## Why does a $U(n)$ label fix the total spin, and where does the Weyl–Paldus dimension come from?

I want to count the spin-adapted states of N$_2$ in a complete active space of ten electrons in eight orbitals, CAS(10,8). The statement I am trying to understand is that $N$ electrons of total spin $S$ in $n$ orbitals span one irreducible representation of $U(n)$, labelled by three integers $(a,b,c)$, with a dimension built from two binomial coefficients.

But $U(n)$ mixes spatial orbitals and does nothing to the spins. How can its label know about $S$? Why is there one irreducible representation for each $S$, and not several? Can this be derived from the anticommutation relations, and what are the numbers for my active space?

---

## Answer

The link is an operator identity. For electrons, the quadratic Casimir operator of $U(n)$ can be written in terms of the electron number and $\hat{\mathbf S}^2$. Comparing this identity with the value of the Casimir operator on a highest-weight vector fixes $(a,b,c)$. The highest-weight vector then turns out to be a single determinant, which proves irreducibility, and counting determinants gives the dimension.

### Premises and conventions

There are $n$ orthonormal spatial orbitals $i=1,\dots,n$, the same for both spin directions $\sigma=\uparrow,\downarrow$. The creation and annihilation operators satisfy

$$\{f_{i\sigma},f^\dagger_{j\tau}\}=\delta_{ij}\delta_{\sigma\tau},\qquad \{f_{i\sigma},f_{j\tau}\}=\{f^\dagger_{i\sigma},f^\dagger_{j\tau}\}=0. \tag{1}$$

The $N$-electron space, with $0\le N\le 2n$, is spanned by all $\binom{2n}{N}$ determinants. No restriction by point-group symmetry or excitation level is imposed. Spin is measured in units of $\hbar$, the eigenvalue of $\hat S_z$ is $M$, and a binomial coefficient $\binom{m}{k}$ is zero for $k<0$ or $k>m$.

I use three standard theorems:

- A finite-dimensional space carrying angular momentum operators splits into multiplets, each with one state for every $M=-S,\dots,S$.
- A finite-dimensional unitary representation of $U(n)$ is a direct sum of irreducible representations (irreps).
- Each irrep of $U(n)$ contains a highest-weight vector, unique up to a factor. In terms of the generators $E_{ij}$ defined next, this is a common eigenvector of the $E_{ii}$ that is annihilated by every $E_{ij}$ with $i<j$. Its eigenvalues $\lambda=(\lambda_1,\dots,\lambda_n)$ determine the irrep up to equivalence.

### 1. Orbital rotations commute with spin

Summing a product $f^\dagger f$ over spin gives orbital operators, and summing it over orbitals gives spin operators:

$$E_{ij}=\sum_\sigma f^\dagger_{i\sigma}f_{j\sigma},\qquad T_{\sigma\tau}=\sum_i f^\dagger_{i\sigma}f_{i\tau}.$$

Here $E_{ij}^\dagger=E_{ji}$, the operator $E_{ii}$ counts the electrons in orbital $i$, and $\hat N=\sum_iE_{ii}$. The four $T_{\sigma\tau}$ are the number and spin operators in another basis:

$$T_{\uparrow\uparrow}=\tfrac12\hat N+\hat S_z,\quad T_{\downarrow\downarrow}=\tfrac12\hat N-\hat S_z,\quad T_{\uparrow\downarrow}=\hat S_+,\quad T_{\downarrow\uparrow}=\hat S_-. \tag{2}$$

For any four spin orbitals $\mu,\nu,\rho,\omega$, the relations (1) give

$$[f^\dagger_\mu f_\nu,\,f^\dagger_\rho f_\omega]=\delta_{\nu\rho}f^\dagger_\mu f_\omega-\delta_{\mu\omega}f^\dagger_\rho f_\nu .$$

Carrying out the appropriate sums yields

$$[E_{ij},E_{kl}]=\delta_{jk}E_{il}-\delta_{il}E_{kj}, \tag{3}$$

$$[E_{ij},T_{\sigma\tau}]=f^\dagger_{i\sigma}f_{j\tau}-f^\dagger_{i\sigma}f_{j\tau}=0. \tag{4}$$

Equation (3) is the commutation rule of the generators of $U(n)$. To see the group act, write a unitary matrix as $u=e^{\mathrm i\kappa}$ with $\kappa$ Hermitian, and set $\hat U=\exp(\mathrm i\sum_{ij}\kappa_{ij}E_{ij})$. From $[E_{ij},f^\dagger_{k\sigma}]=\delta_{jk}f^\dagger_{i\sigma}$ it follows that

$$\hat U f^\dagger_{k\sigma}\hat U^\dagger=\sum_i u_{ik}f^\dagger_{i\sigma}.$$

Since $\hat U$ is unitary and leaves the vacuum unchanged, it represents the orbital rotation $u$ on the determinants.

Let $V(N,S,M)$ be the space of all states with given $N$, $S$ and $M$. By (2) and (4), the $E_{ij}$ commute with $\hat N$, $\hat{\mathbf S}^2$ and $\hat S_z$, so each such space carries a representation of $U(n)$. For $M>-S$, the operator $\hat S_-$ maps $V(N,S,M)$ one-to-one onto $V(N,S,M-1)$ and commutes with every $E_{ij}$. The $2S+1$ representations with different $M$ are therefore equivalent, and it suffices to study

$$V\equiv V(N,S,M=S).$$

### 2. The Casimir operator in terms of spin

Define

$$\hat C=\sum_{ij}E_{ij}E_{ji}.$$

It commutes with every generator, because (3) gives four sums that cancel in pairs:

$$[E_{kl},\hat C]=\sum_j E_{kj}E_{jl}-\sum_i E_{il}E_{ki}+\sum_i E_{il}E_{ki}-\sum_j E_{kj}E_{jl}=0.$$

Now write $\hat C$ in terms of the fermion operators and exchange the two middle factors with (1):

$$\hat C=\sum_{ij\sigma\tau}f^\dagger_{i\sigma}f_{j\sigma}f^\dagger_{j\tau}f_{i\tau}
=\sum_{ij\sigma\tau}f^\dagger_{i\sigma}\left(\delta_{\sigma\tau}-f^\dagger_{j\tau}f_{j\sigma}\right)f_{i\tau}=n\hat N-\hat Q,$$

where

$$\hat Q=\sum_{ij\sigma\tau}f^\dagger_{i\sigma}f^\dagger_{j\tau}f_{j\sigma}f_{i\tau}.$$

The factor $n$ comes from the free sum over $j$. The same manipulation on the spin side gives

$$\sum_{\sigma\tau}T_{\sigma\tau}T_{\tau\sigma}
=\sum_{ij\sigma\tau}f^\dagger_{i\sigma}\left(\delta_{ij}-f^\dagger_{j\tau}f_{i\tau}\right)f_{j\sigma}=2\hat N+\hat Q.$$

This time the free sum runs over $\tau$ and gives the factor 2. The quartic term has the opposite sign because $f_{i\tau}f_{j\sigma}=-f_{j\sigma}f_{i\tau}$. On adding the two equations, $\hat Q$ cancels:

$$\hat C+\sum_{\sigma\tau}T_{\sigma\tau}T_{\tau\sigma}=(n+2)\hat N. \tag{5}$$

The antisymmetry of the electrons has thus tied an orbital operator to a spin operator. With (2) and $\hat{\mathbf S}^2=\hat S_z^2+\tfrac12(\hat S_+\hat S_-+\hat S_-\hat S_+)$, the spin operator is

$$\sum_{\sigma\tau}T_{\sigma\tau}T_{\tau\sigma}=\left(\tfrac12\hat N+\hat S_z\right)^2+\left(\tfrac12\hat N-\hat S_z\right)^2+\hat S_+\hat S_-+\hat S_-\hat S_+=\tfrac12\hat N^2+2\hat{\mathbf S}^2 .$$

Inserting this in (5) gives $\hat C=(n+2)\hat N-\tfrac12\hat N^2-2\hat{\mathbf S}^2$. On every state with $N$ electrons and spin $S$, the Casimir operator therefore has the value

$$\boxed{C_S=N(n+2)-\frac{N^2}{2}-2S(S+1).} \tag{6}$$

At fixed $n$ and $N$ we have $C_S-C_{S+1}=4(S+1)>0$, so different spins have different Casimir values. Solving (6) for $S\ge0$ recovers the spin from a quantity built from orbital generators alone:

$$2S+1=\sqrt{1+2N(n+2)-N^2-2C_S}. \tag{7}$$

### 3. Which irreps can occur

Suppose $V$ is not the zero space. Take any irrep in its decomposition, with highest-weight vector $v$ and weight $\lambda$.

The $\lambda_i$ are eigenvalues of the occupation numbers $E_{ii}$, so each is 0, 1 or 2. They are also ordered. For $i<j$ we have $E_{ij}v=0$, and (3) gives

$$\|E_{ji}v\|^2=\langle v|E_{ij}E_{ji}|v\rangle=\langle v|[E_{ij},E_{ji}]|v\rangle=(\lambda_i-\lambda_j)\|v\|^2,$$

which requires $\lambda_i\ge\lambda_j$. Hence

$$\lambda=(\underbrace{2,\dots,2}_{a},\underbrace{1,\dots,1}_{b},\underbrace{0,\dots,0}_{c}),\qquad a+b+c=n,\quad 2a+b=N. \tag{8}$$

This defines the triple $(a,b,c)$. The Young diagram with row lengths $\lambda_i$ has at most two columns, whose lengths I call

$$p=a+b,\qquad q=a.$$

To evaluate $\hat C$ on $v$, separate the terms with $i=j$ and use (3) to move the raising operators to the right:

$$\hat C=\sum_iE_{ii}^2+\sum_{i<j}(E_{ii}-E_{jj})+2\sum_{i<j}E_{ji}E_{ij}.$$

The last sum annihilates $v$. In the middle sum, a given $E_{ii}$ appears $n-i$ times with a plus sign and $i-1$ times with a minus sign. The eigenvalue is therefore

$$C(\lambda)=\sum_i\lambda_i^2+\sum_i\lambda_i(n+1-2i).$$

For the weight (8), the first sum is $4a+b=2N-b$. The second can be taken column by column, using $\sum_{i=1}^{p}(n+1-2i)=p(n-p)$, and equals $p(n-p)+q(n-q)$. Because $p+q=N$ and $p-q=b$, we have $p^2+q^2=\tfrac12(N^2+b^2)$, and so

$$C(\lambda)=N(n+2)-\frac{N^2}{2}-\frac{b(b+2)}{2}. \tag{9}$$

The vector $v$ lies in $V$, so (9) must agree with (6). This means $b(b+2)=4S(S+1)$, or $(b+1)^2=(2S+1)^2$. Both $b$ and $S$ are non-negative, so $b=2S$, and (8) fixes the other two integers:

$$\boxed{a=\frac N2-S,\qquad b=2S,\qquad c=n-a-b=n-\frac N2-S.} \tag{10}$$

Every irrep contained in $V$ has this same label.

### 4. The irrep occurs once

If $V$ contained the irrep (10) several times, it would contain several linearly independent highest-weight vectors with the occupations (8) and with $M=S=b/2$.

Consider a determinant with these occupations. Its doubly occupied orbitals contribute nothing to $M$, and each of its $b$ singly occupied orbitals contributes $\pm\tfrac12$. To reach $M=b/2$, all $b$ unpaired electrons must have spin up. That leaves a single determinant,

$$|\Phi\rangle=\prod_{i=1}^{p}f^\dagger_{i\uparrow}\prod_{i=1}^{q}f^\dagger_{i\downarrow}\,|0\rangle .$$

Each highest-weight vector in $V$ is a multiple of $\Phi$. There is consequently room for one irrep and no more: $V$ is irreducible.

Conversely, whenever (10) gives three non-negative integers, $\Phi$ exists and has $N$ electrons and $M=b/2$. It is annihilated by $\hat S_+$, because every orbital holding a down electron already holds an up electron. From $\hat{\mathbf S}^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$ it then has spin $b/2$, so $V$ is not the zero space. The spins that occur are thus those with

$$\frac N2-S\ \text{an integer},\qquad 0\le S\le\min\left(\frac N2,\;n-\frac N2\right). \tag{11}$$

The $N$-electron space is the direct sum, over these $S$, of $2S+1$ copies of the irrep (10), one for each $M$.

### 5. The dimension

A determinant with given $M$ is specified by choosing $N_\uparrow=N/2+M$ orbitals for the up electrons and, independently, $N_\downarrow=N/2-M$ orbitals for the down electrons. The number of such determinants is

$$D(M)=\binom{n}{N/2+M}\binom{n}{N/2-M}.$$

Let $d_S=\dim V$, which is also the number of multiplets of spin $S$. Each multiplet with $S\ge|M|$ supplies one state of projection $M$, so

$$D(M)=\sum_{S\ge|M|}d_S. \tag{12}$$

Subtracting the equations for $M=S$ and $M=S+1$, with $p=N/2+S$ and $q=N/2-S$, gives

$$d_S=\binom np\binom nq-\binom n{p+1}\binom n{q-1}.$$

The two terms acquire a common factor when the upper index is raised to $n+1$. From the factorial form of the binomial coefficients,

$$\binom np=\frac{p+1}{n+1}\binom{n+1}{p+1},\qquad \binom n{p+1}=\frac{n-p}{n+1}\binom{n+1}{p+1},$$

$$\binom nq=\frac{n+1-q}{n+1}\binom{n+1}{q},\qquad \binom n{q-1}=\frac{q}{n+1}\binom{n+1}{q}.$$

These include the boundary cases $p=n$ and $q=0$, where the relations on the right read $0=0$. Substitution gives

$$d_S=\frac{(p+1)(n+1-q)-(n-p)q}{(n+1)^2}\binom{n+1}{q}\binom{n+1}{p+1}.$$

In the numerator the terms in $pq$ cancel, leaving $(n+1)(p+1-q)=(n+1)(2S+1)$. The result is the Weyl–Paldus formula,

$$\boxed{d_S=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1}.} \tag{13}$$

Since $(p+1)+c=n+1$, it can also be written

$$d_S=\frac{b+1}{n+1}\binom{n+1}{a}\binom{n+1}{c}. \tag{14}$$

By (10), replacing $N$ by $2n-N$ at fixed $S$ exchanges $a$ and $c$. The form (14) therefore shows that $N$ electrons and $N$ holes have the same number of multiplets of each spin.

### 6. The same dimension from Weyl's product

Weyl's dimension theorem states that the irrep of $U(n)$ with highest weight $\lambda$ has dimension

$$\dim\lambda=\prod_{i<j}\frac{\lambda_i-\lambda_j+j-i}{j-i}.$$

It provides a second evaluation, with no reference to spin. Pairs with $\lambda_i=\lambda_j$ contribute 1, so the weight (8) leaves three groups of pairs, with $(\lambda_i,\lambda_j)=(2,1)$, $(1,0)$ and $(2,0)$. In each group the product over $j$ telescopes:

$$P_{21}=\prod_{i=1}^{a}\frac{p+1-i}{a+1-i}=\frac{p!}{a!\,b!},\qquad
P_{10}=\prod_{i=a+1}^{p}\frac{n+1-i}{p+1-i}=\frac{(n-a)!}{b!\,c!},$$

$$P_{20}=\prod_{i=1}^{a}\frac{(n+2-i)(n+1-i)}{(p+2-i)(p+1-i)}=\frac{(n+1)!\;n!\;(b+1)!\;b!}{(n+1-a)!\,(n-a)!\,(p+1)!\,p!}.$$

Empty products are 1. On multiplying, $p!$ and $(n-a)!$ cancel and the factorials containing $b$ reduce to $b+1$:

$$P_{21}P_{10}P_{20}=\frac{(b+1)\,(n+1)!\;n!}{a!\,(n+1-a)!\;c!\,(p+1)!}=\frac{b+1}{n+1}\binom{n+1}{a}\binom{n+1}{c}.$$

This is (14) again.

### 7. Two consequences

**Size of the Hamiltonian matrix.** No Hamiltonian entered the derivation: (6), (10) and (13) hold for any orthonormal orbital set and any $N$ and $S$ obeying (11). Now suppose that the Hamiltonian consists of spin-independent one- and two-electron terms, with integrals $h_{ij}$ and $(ij|kl)$, where $i,j$ belong to the first electron and $k,l$ to the second. By (1),

$$\sum_{\sigma\tau}f^\dagger_{i\sigma}f^\dagger_{k\tau}f_{l\tau}f_{j\sigma}=E_{ij}E_{kl}-\delta_{jk}E_{il},$$

so that, apart from a constant,

$$\hat H=\sum_{ij}h_{ij}E_{ij}+\frac12\sum_{ijkl}(ij|kl)\left(E_{ij}E_{kl}-\delta_{jk}E_{il}\right).$$

This is a polynomial in the generators. It maps $V$ into itself and commutes with $\hat S_\pm$. All energies of spin $S$ are therefore the eigenvalues of one matrix of order $d_S$.

The order $d_S$ given by (13) is plotted for $S=0,1,2,3$ against the number of orbitals at fixed $N$ = 10, together with the number $D(0)$ of determinants with $M=0$; the curves interpolate between the integer values of $n$. All the orders grow steeply with $n$, and the triplets are the most numerous multiplets throughout the range shown. The singlet matrix is smaller in order than the determinant matrix by a factor of 2.7 at $n$ = 8, and this factor increases slowly as orbitals are added.

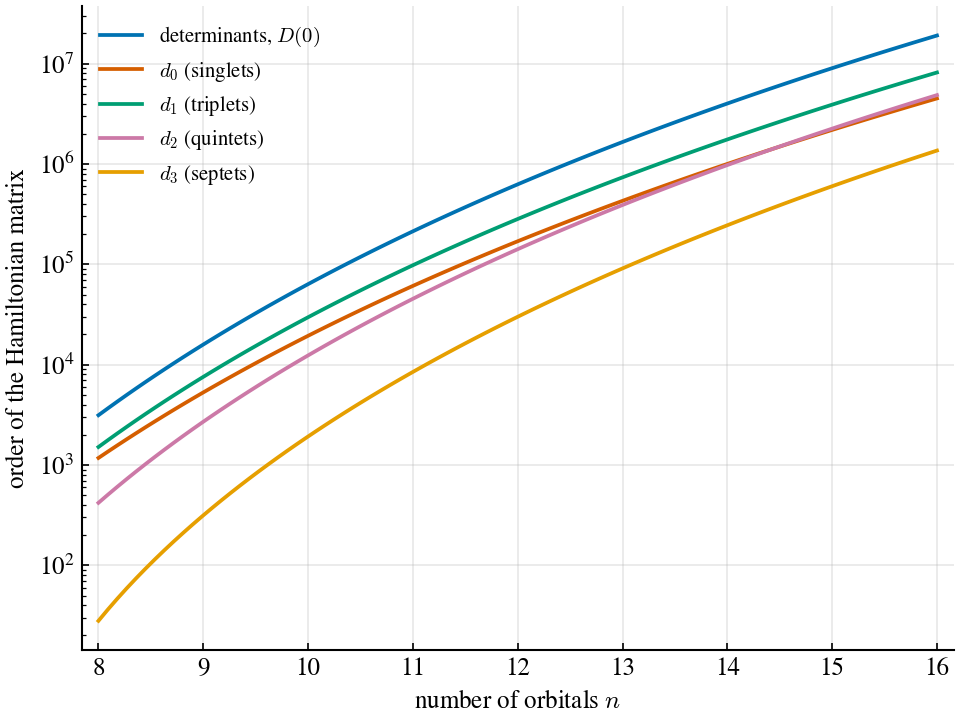

**A sum rule connecting (6) and (13).** The trace of $\hat C$ over the states of given $M$ can be taken directly in the determinant basis.

Take a determinant with $z$ doubly occupied orbitals. The terms $E_{ii}^2$ contribute $N+2z$ to its diagonal element. A term with $i\ne j$ contributes the squared norm of the vector obtained by applying $E_{ji}$, which is the number of electrons that can move from $i$ to $j$ without changing spin. Summed over $i$ and $j$, there are $N_\sigma(n-N_\sigma)$ such moves for spin $\sigma$.

A given orbital holds an up electron in a fraction $N_\uparrow/n$ of the determinants and, independently, a down electron in a fraction $N_\downarrow/n$. The mean of $z$ is thus $N_\uparrow N_\downarrow/n$. Since the trace does not depend on the basis,

$$\frac{1}{D(M)}\sum_{S\ge|M|}d_S\,C_S=N+\frac{2N_\uparrow N_\downarrow}{n}+N_\uparrow(n-N_\uparrow)+N_\downarrow(n-N_\downarrow). \tag{15}$$

### 8. Numbers for CAS(10,8) of N$_2$

Define the active space by keeping the two orbitals formed from the atomic $1s$ functions doubly occupied and making the orbitals formed from $2s$ and $2p$ active. This leaves $N$ = 10 electrons in $n$ = 8 orbitals. The closed shells are annihilated by all spin components, so the total spin is that of the active electrons.

Condition (11) allows $S=0,1,2,3$. Equations (10), (13) and (6) give the following values, with all spatial symmetries counted together.

| $S$ | $(a,b,c)$ | $d_S$ | $(2S+1)\,d_S$ | $C_S$ |
|---|---|---|---|---|
| 0 | (5, 0, 3) | 1176 | 1176 | 50 |
| 1 | (4, 2, 2) | 1512 | 4536 | 46 |
| 2 | (3, 4, 1) | 420 | 2100 | 38 |
| 3 | (2, 6, 0) | 28 | 196 | 26 |

The fourth column adds up to 8008, which is the total number $\binom{2n}{N}$ of determinants. The third adds up to 3136, which is the number $D(0)$ of determinants with $M=0$, as (12) requires. The mean of the Casimir values weighted with $d_S$ is 46.25, and the right side of (15), with $N_\uparrow=N_\downarrow=N/2$, is likewise 46.25.

The singlets of this active space thus span the $U(8)$ irrep (5, 0, 3). They are the states with $\sum_{ij}E_{ij}E_{ji}$ equal to 50, for which (7) returns $2S+1=1$, and their energies follow from a matrix of order 1176 in place of the determinant matrix of order 3136.